\section*{Nitrogen activity on iron in a plasma: response to changes}

\paragraph{Model.}
Iron at $T=800$~K faces ideal gases N and N$_2$ at the same temperature. Plasma and flow fix their pressures $p_1$ and $p_2$. Let $a^2$ be the virtual N$_2$ pressure, that in equilibrium with the surface nitrogen, and $K_d$ the equilibrium value of $p_1^2/p_2$.

Premises: two independent reversible channels, $\mathrm{N}\rightleftharpoons\mathrm{N(ad)}$ and $\mathrm{N_2}\rightleftharpoons2\,\mathrm{N(ad)}$; coefficients independent of coverage; no nitride; no net uptake by the solid. Dissolved nitrogen is dilute and equilibrated with the surface, so its concentration is proportional to $a$ (Sieverts' law).

By detailed balance the net uptakes of atoms and molecules are
\begin{equation}
J_1=k_1\bigl(p_1-K_d^{1/2}a\bigr),\qquad J_2=k_2\bigl(p_2-a^2\bigr),
\end{equation}
with $k_i=s_i(2\pi m_ik_BT)^{-1/2}$, sticking probabilities $s_i$ and masses $m_i$. The steady state $J_1+2J_2=0$ reads
\begin{equation}\label{eq:balance}
2k_2a^2+k_1K_d^{1/2}a=k_1p_1+2k_2p_2 .
\end{equation}
$J_1$ and $J_2$ fall with $a$ and have opposite signs. Hence $a$ lies between their zeros, the molecular limit $p_2^{1/2}$ and the atomic limit $p_1/K_d^{1/2}$.

\paragraph{Question.}
Take $p_1=0.1$~Pa, $p_2=200$~Pa and $m_1=m_2/2=14$~amu. Assume the model parameters $s_1=0.1$, $s_2=1 \times 10^{-6}$ and $K_d=1 \times 10^{-50}$~Pa; all results are the model's. How does $a$ respond when $p_1$, $p_2$, $k_1$, $k_2$ or $K_d$ is doubled, the other four being fixed?

\paragraph{Reasoning.}
Signs: here $p_1^2>K_dp_2$, so $J_1>0>J_2$. Atoms enter, molecules leave. Raising either pressure adds supply and raises $a$. Raising $k_1$ pulls $a$ up towards the atomic limit; raising $k_2$ pulls it down towards the molecular limit. Raising $K_d$ speeds atom desorption and lowers $a$.

Sizes: rewrite (\ref{eq:balance}) as
\begin{equation}
a^2=p_2+q\left(1-\frac{K_d^{1/2}a}{p_1}\right),\qquad q=\frac{k_1p_1}{2k_2}=7070~\mathrm{Pa}.
\end{equation}
Since $a^2<p_2+q$, the fraction in the bracket is below $[K_d(p_2+q)]^{1/2}/p_1=8.5 \times 10^{-23}$. Dropping it gives $a^2\approx p_2+q$, of which atoms supply the share $f=q/(p_2+q)=0.972$.

Doubling $p_1$ or $k_1$ doubles $q$; doubling $k_2$ halves it. With $f$ near 1, expect the new value $a'$ to be about $\sqrt2\,a$ and $a/\sqrt2$ respectively, and little changed by $p_2$ or $K_d$.

\paragraph{Calculation.}
The positive root of (\ref{eq:balance}) is
\begin{equation}\label{eq:root}
a=\frac{\sqrt{k_1^2K_d+8k_2(k_1p_1+2k_2p_2)}-k_1K_d^{1/2}}{4k_2}=85.3~\mathrm{Pa}^{1/2}.
\end{equation}
Define $S_x=\partial\ln a/\partial\ln x$ and $D=4k_2a^2+k_1K_d^{1/2}a>0$. Implicit differentiation of (\ref{eq:balance}) gives
\begin{equation}
S_{p_1}=\frac{k_1p_1}{D},\quad
S_{p_2}=\frac{2k_2p_2}{D},\quad
S_{k_1}=-S_{k_2}=\frac{J_1}{D},\quad
S_{K_d}=-\frac{k_1K_d^{1/2}a}{2D},
\end{equation}
which confirms each sign.

\begin{center}
\begin{tabular}{cccc}
Doubled $x$ & $S_x$ before doubling & $a'/a$ from $a^2\approx p_2+q$ & $a'/a$ from (\ref{eq:root})\\
\hline
$p_1$ & $0.486$ & $\sqrt{1+f}$ & $1.404$\\
$p_2$ & $0.0138$ & $\sqrt{2-f}$ & $1.014$\\
$k_1$ & $0.486$ & $\sqrt{1+f}$ & $1.404$\\
$k_2$ & $-0.486$ & $\sqrt{1-f/2}$ & $0.717$\\
$K_d$ & $-2.1 \times 10^{-23}$ & $1$ & $1.000$
\end{tabular}
\end{center}

\paragraph{Consequences.}
Doubling $p_1$ adds $40\%$ to the dissolved nitrogen; doubling $p_2$ adds $1.4\%$.

Doubling the N$_2$ sticking probability removes $28\%$. At given $a$ it doubles both adsorption and recombinative desorption, and desorption initially exceeds adsorption by the factor $a^2/p_2=36.4$.

Doubling $k_1$ and $k_2$ together leaves (\ref{eq:balance}), and thus $a$, unchanged.

Doubling one quantity at a time in (\ref{eq:root}) gives the ratios $a'/a$, plotted here against $p_1$ for starting values $p_2=200$~Pa and $k_1$, $k_2$, $K_d$ as above. Well below $p_1=0.0028$~Pa, where $q=p_2$, molecules supply most of the nitrogen and only doubling $p_2$ matters. Well above it, as in the tabulated case $p_1=0.1$~Pa, atoms dominate and the ratios approach $\sqrt2$ for $p_1$ or $k_1$, $1/\sqrt2$ for $k_2$ and 1 for $p_2$; doubling $K_d$ has no visible effect anywhere in this range.

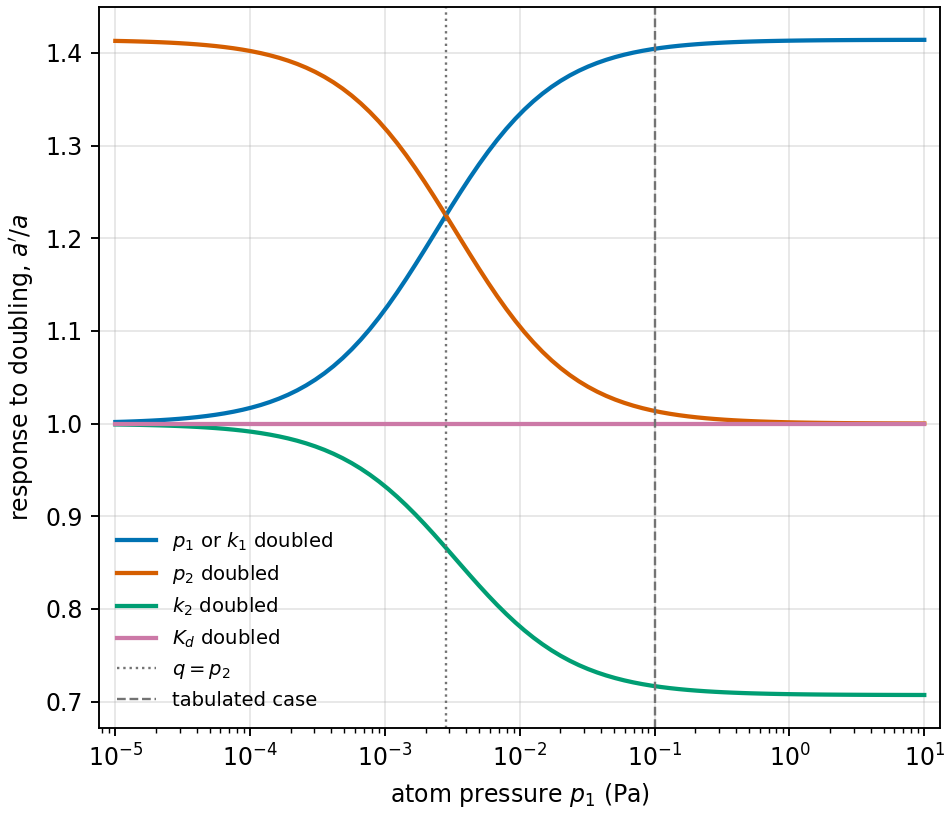

In an equilibrium gas, $p_1^2=K_dp_2$, the two limits coincide. Then $a=p_2^{1/2}$ and $J_1=0$, so neither rate coefficient affects $a$.